\textbf{Student.} A ballast molecule has $n$ hydroxyl groups, and each of them can carry a diazonaphthoquinone (DNQ) ester. If a fraction $m$ of the DNQ survives exposure, why is the fraction of molecules with no intact DNQ not simply $(1-m)^n$?

\textbf{Lecturer.} That expression demands a photolysis at every one of the $n$ sites. A hydroxyl group that was never esterified needs none. To count both cases we need definite premises.

\begin{enumerate}
\item Every ballast molecule has $n$ hydroxyl sites. Each site is esterified with probability $x$, where $0<x\le 1$, independently of the other sites.
\item Exposure either leaves a DNQ ester intact or photolyses it. Within the small region considered, each ester survives with the same probability $m$, independently of the other esters and of how many the molecule carries.
\item $F$ is the expected fraction of all ballast molecules in the region that have no intact DNQ. Molecules that never carried a DNQ are included.
\end{enumerate}

I call a site \emph{clear} if it holds no intact DNQ, whatever the reason. Logarithms are natural.

\textbf{Student.} You have made $m$ a survival probability. I introduced it as the remaining fraction of DNQ. Are those the same?

\textbf{Lecturer.} They are, in expectation. A molecule starts with $nx$ esters on average. A site holds an intact DNQ if it was esterified and its ester survived, which has probability $xm$, so the mean number left is $nxm$. The ratio is
\begin{equation}
\frac{nxm}{nx}=m .
\end{equation}
Thus $m$ is normalised to the DNQ initially present, not to the number of hydroxyl sites.

\textbf{Student.} Then write down the probability that one site is clear.

\textbf{Lecturer.} There are two mutually exclusive ways. Either the site was never esterified, with probability $1-x$, or it was esterified and then photolysed, with probability $x(1-m)$. Adding them gives
\begin{equation}
q=(1-x)+x(1-m)=1-xm .
\label{eq:site}
\end{equation}
By premises 1 and 2 the $n$ sites are independent. A molecule has no intact DNQ when all its sites are clear, so the probabilities multiply:
\begin{equation}
F=q^n=(1-xm)^n .
\label{eq:F}
\end{equation}
The expected fraction of molecules in a given state equals the probability that one molecule is in it, so this is the $F$ of premise 3.

\textbf{Student.} I am uneasy about multiplying sites. Real counting would sort the molecules by how many esters they carry. A molecule with $k$ esters needs $k$ photolyses. Does that give the same thing?

\textbf{Lecturer.} Let us do it. Premise 1 makes the number of esters binomial, so the fraction of molecules with exactly $k$ esters is
\begin{equation}
p_k=\frac{n!}{k!\,(n-k)!}\,x^k(1-x)^{n-k} .
\end{equation}
By premise 2 all $k$ esters are photolysed with probability $(1-m)^k$. Summing over the classes and using the binomial theorem,
\begin{equation}
F=\sum_{k=0}^{n}p_k(1-m)^k
=\left[(1-x)+x(1-m)\right]^n=(1-xm)^n .
\label{eq:classes}
\end{equation}
The two counts agree. Your opening formula is the case $x=1$, in which $p_n=1$ and every molecule needs $n$ photolyses.

\textbf{Student.} Could I shortcut the sum by using the average number of esters, and write $(1-m)^{nx}$?

\textbf{Lecturer.} That replaces the average of $(1-m)^k$ over the molecules by $1-m$ raised to the average of $k$. Write $u=1-m$ for the photolysed fraction. The weighted inequality of arithmetic and geometric means, applied to the numbers $1$ and $u$ with weights $1-x$ and $x$, says
\begin{equation}
(1-x)\cdot 1+x\,u\;\ge\;1^{1-x}u^x=u^x .
\end{equation}
Both sides are non-negative, so raising them to the power $n$ preserves the order:
\begin{equation}
F=(1-x+xu)^n\ge u^{nx} .
\label{eq:jensen}
\end{equation}
For $0<x<1$ and $0<u<1$ the inequality is strict. Your shortcut then undercounts the molecules without intact DNQ.

\textbf{Student.} Fine, the fraction is settled. Where does contrast come in?

\textbf{Lecturer.} Through the relative response of $F$ to a relative change in the photolysed fraction. Define the local order
\begin{equation}
s=\frac{d\ln F}{d\ln(1-m)}=\frac{d\ln F}{d\ln u},\qquad 0<u\le 1 .
\label{eq:def}
\end{equation}
If $F$ were proportional to $u^a$, then $s$ would equal $a$. This is why it is called an order.

\textbf{Student.} And the differentiation? I want to see the sign, since $F$ was written in terms of $m$ and we differentiate with respect to $1-m$.

\textbf{Lecturer.} From equation (\ref{eq:F}), at fixed $n$ and $x$,
\begin{equation}
\frac{d\ln F}{dm}=n\,\frac{d}{dm}\ln(1-xm)=-\frac{nx}{1-xm} .
\end{equation}
Also
\begin{equation}
\frac{d\ln(1-m)}{dm}=-\frac{1}{1-m} .
\end{equation}
Both derivatives are negative, and the signs cancel in their quotient:
\begin{equation}
s=\frac{-nx/(1-xm)}{-1/(1-m)}=\frac{nx(1-m)}{1-xm} .
\label{eq:s}
\end{equation}

\textbf{Student.} For $x=1$ the fraction collapses to $n$ at every $m<1$. Why should missing esters lower it? They leave fewer groups to photolyse, which sounds like an advantage.

\textbf{Lecturer.} Fewer required photolyses raise $F$, but the order measures how steeply $F$ changes. Subtract $s$ from $n$:
\begin{equation}
n-s=n\,\frac{(1-xm)-x(1-m)}{1-xm}=\frac{n(1-x)}{1-xm} .
\label{eq:gap}
\end{equation}
The terms $-xm$ and $+xm$ have cancelled in the numerator. For $x<1$ the right side is positive, so $s<n$ for every $m$ with $0\le m<1$.

\textbf{Student.} Perhaps the order is just $nx$, the mean number of esters, in place of $n$?

\textbf{Lecturer.} Compare them in the same way:
\begin{equation}
nx-s=nx\,\frac{(1-xm)-(1-m)}{1-xm}=\frac{nx(1-x)m}{1-xm} .
\label{eq:meangap}
\end{equation}
For $x<1$ this is zero at $m=0$ and positive for $m>0$. The order therefore reaches $nx$ at complete photolysis and lies below it whenever some DNQ remains.

\textbf{Student.} What happens between the ends? Could the order rise and fall?

\textbf{Lecturer.} Differentiate equation (\ref{eq:s}) by the quotient rule:
\begin{equation}
\frac{ds}{dm}=nx\,\frac{-(1-xm)+x(1-m)}{(1-xm)^2}
=-\frac{nx(1-x)}{(1-xm)^2} .
\label{eq:slope}
\end{equation}
For $x<1$ this is negative, so the order falls steadily as more DNQ remains. At the weakly exposed end,
\begin{equation}
\lim_{m\to1}s=\frac{nx\cdot 0}{1-x}=0,\qquad x<1 .
\label{eq:zero}
\end{equation}
The condition $x<1$ keeps the denominator away from zero. With $x=1$ fixed first, the factor $1-m$ cancels before the limit is taken, and $s$ stays at $n$.

The fall of the order in equation (\ref{eq:slope}) and its limit in equation (\ref{eq:zero}) can be seen by plotting $s$ against $m$ for several values of $x$, with $n=6$ held fixed. For $x=1$ the line is flat at $n$, while every curve with $x<1$ starts at $nx$ and drops towards zero. The closer $x$ is to 1, the longer the order stays high and the more abruptly it drops near $m=1$.

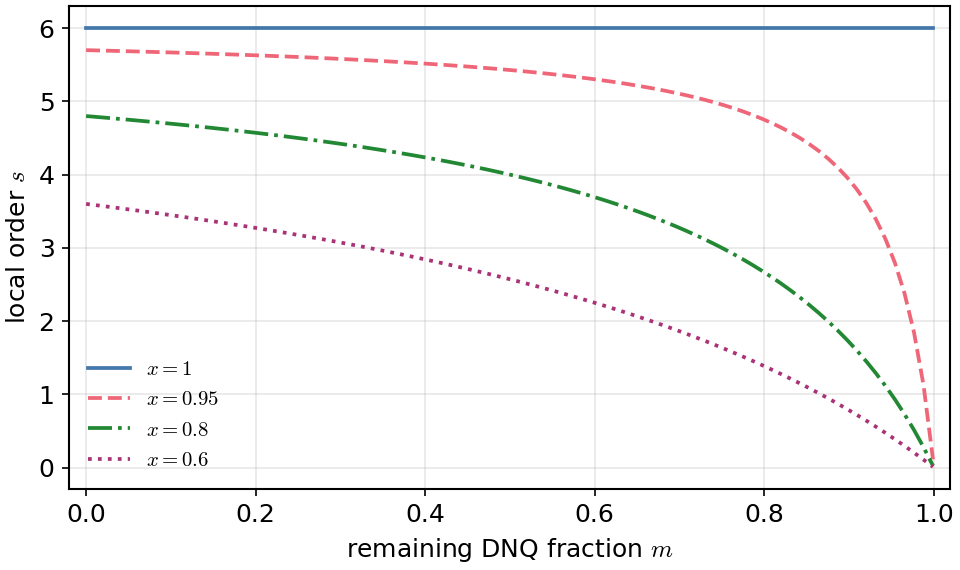

\textbf{Student.} An order of zero sounds as though the first photolysis events do nothing to $F$. That cannot be right.

\textbf{Lecturer.} They do change $F$. Expand $F=(1-x+xu)^n$ to first order in $u$:
\begin{equation}
F=(1-x)^n+nx(1-x)^{n-1}u+O(u^2) .
\label{eq:expand}
\end{equation}
For $x<1$ the coefficient of $u$ is positive, so $F$ rises linearly. But it rises from a non-zero floor $(1-x)^n$, the fraction of molecules that were never esterified. A relative change compares the small linear term with that floor, and the comparison goes to zero with $u$.

\textbf{Student.} Then the floor is to blame. Suppose I discard the molecules that never had a DNQ, and follow the rest. Do I recover order $n$ at weak exposure?

\textbf{Lecturer.} No. Among molecules that began with at least one ester, the fraction with none intact is
\begin{equation}
G=\frac{(1-x+xu)^n-(1-x)^n}{1-(1-x)^n} .
\label{eq:G}
\end{equation}
The denominator does not depend on $u$. By equation (\ref{eq:expand}) the numerator begins with $nx(1-x)^{n-1}u$ when $x<1$. Hence $G$ is proportional to $u$ at leading order, and
\begin{equation}
\lim_{u\to0}\frac{d\ln G}{d\ln u}=1 .
\end{equation}
The molecules with one ester set this limit, because they need one photolysis. Removing the floor changes the limiting order from zero to one.

\textbf{Student.} Is there a way to read equation (\ref{eq:s}) without differentiating anything?

\textbf{Lecturer.} Yes. Pick a molecule with no intact DNQ and ask how many esters it carried before exposure. For a single clear site, equation (\ref{eq:site}) and the definition of conditional probability give the chance that it had been esterified:
\begin{equation}
\theta=\frac{x(1-m)}{1-xm} .
\end{equation}
The sites are independent, and the requirement that all be clear is one separate requirement for each site. Each site of the chosen molecule therefore had been esterified with this same probability $\theta$. The mean number of former esters is
\begin{equation}
n\theta=\frac{nx(1-m)}{1-xm}=s .
\label{eq:theta}
\end{equation}
The order is the mean number of photolyses undergone by the molecules that now count in $F$. Near $m=1$ those are mostly molecules that needed none, since $\theta$ tends to zero for $x<1$.

\textbf{Student.} A mask image gives me doses, though, and not values of $u$. Does the order carry over to dose?

\textbf{Lecturer.} It needs one more premise. Let the photolysis be first order in the local dose $E$, so that $dm/dE=-Cm$ with constant $C>0$ and $m=1$ at $E=0$. Integration gives $m=e^{-z}$ with $z=CE$. Then $u=1-e^{-z}$, and
\begin{equation}
\frac{d\ln u}{d\ln E}=\frac{z\,e^{-z}}{1-e^{-z}}=\frac{z}{e^{z}-1} .
\end{equation}
The chain rule multiplies this by $s$:
\begin{equation}
\frac{d\ln F}{d\ln E}
=\frac{nx(1-e^{-z})}{1-xe^{-z}}\,\frac{z\,e^{-z}}{1-e^{-z}}
=\frac{nxz\,e^{-z}}{1-xe^{-z}} .
\label{eq:dose}
\end{equation}
Since $e^z-1>z$ for $z>0$, the conversion factor is below one, and the order in dose is smaller than $s$. For $x<1$ it tends to zero at small dose, through the floor, and at large dose, through the factor $ze^{-z}$.

\textbf{Student.} Back to $u$, then. An order is a local slope. I have a bright region and a dim one, a finite distance apart. What does the slope say about them?

\textbf{Lecturer.} Label the regions $b$ and $d$, with $u_b>u_d>0$. Integrating definition (\ref{eq:def}) from one to the other,
\begin{equation}
\ln\frac{F_b}{F_d}=\int_{\ln u_d}^{\ln u_b}s\;d\ln u .
\label{eq:integral}
\end{equation}
For $x<1$ the integrand is below $n$ throughout, so
\begin{equation}
\frac{F_b}{F_d}<\left(\frac{u_b}{u_d}\right)^n .
\label{eq:bound}
\end{equation}
The right side is the ratio for complete esterification at the same two values of $m$. The mean order over the interval is
\begin{equation}
\bar s=\frac{\ln(F_b/F_d)}{\ln(u_b/u_d)} .
\label{eq:mean}
\end{equation}
By equation (\ref{eq:slope}), $s$ increases with $u$ when $x<1$, so $\bar s$ lies between the local orders of the two regions.

\textbf{Student.} And is that the contrast in dissolution rate as well?

\textbf{Lecturer.} It is if you add the premise that the rate is $R=\kappa F$, with $\kappa$ independent of $m$. Then $\ln R$ and $\ln F$ differ by a constant, and their derivatives agree. Without that premise the result concerns the population of molecules.

\textbf{Student.} Let me have numbers for a polyphenol ballast with six hydroxyl groups.

\textbf{Lecturer.} Take $n=6$ and $x=0.60$, so a molecule carries $nx=3.6$ esters on average. Let the remaining DNQ fractions be $m_d=0.80$ in the dim region and $m_b=0.20$ in the bright one. The photolysed fractions are $u_d=0.20$ and $u_b=0.80$.

Equation (\ref{eq:F}) gives $F_d=1.98\%$ and $F_b=46.4\%$. Equation (\ref{eq:s}) gives the local orders
\begin{equation}
s_d=1.38,\qquad s_b=3.27 .
\end{equation}
Both lie below $nx$, and hence below $n$.

\textbf{Student.} How much of the dim-region value is the floor?

\textbf{Lecturer.} The never-esterified molecules make up $(1-x)^n=0.41\%$ of the whole ballast population. That is 20.7\% of the molecules counted in $F_d$, but 0.88\% of those counted in $F_b$.

\textbf{Student.} And the contrast between the two regions?

\textbf{Lecturer.} The ratio and the mean order from equation (\ref{eq:mean}) are
\begin{equation}
\frac{F_b}{F_d}=23.5,\qquad \bar s=2.28 .
\end{equation}
With complete esterification at the same two values of $m$, the ratio would be $(u_b/u_d)^n=4096$ and the order $n=6$. Incomplete esterification has lowered the ratio by a factor of 174.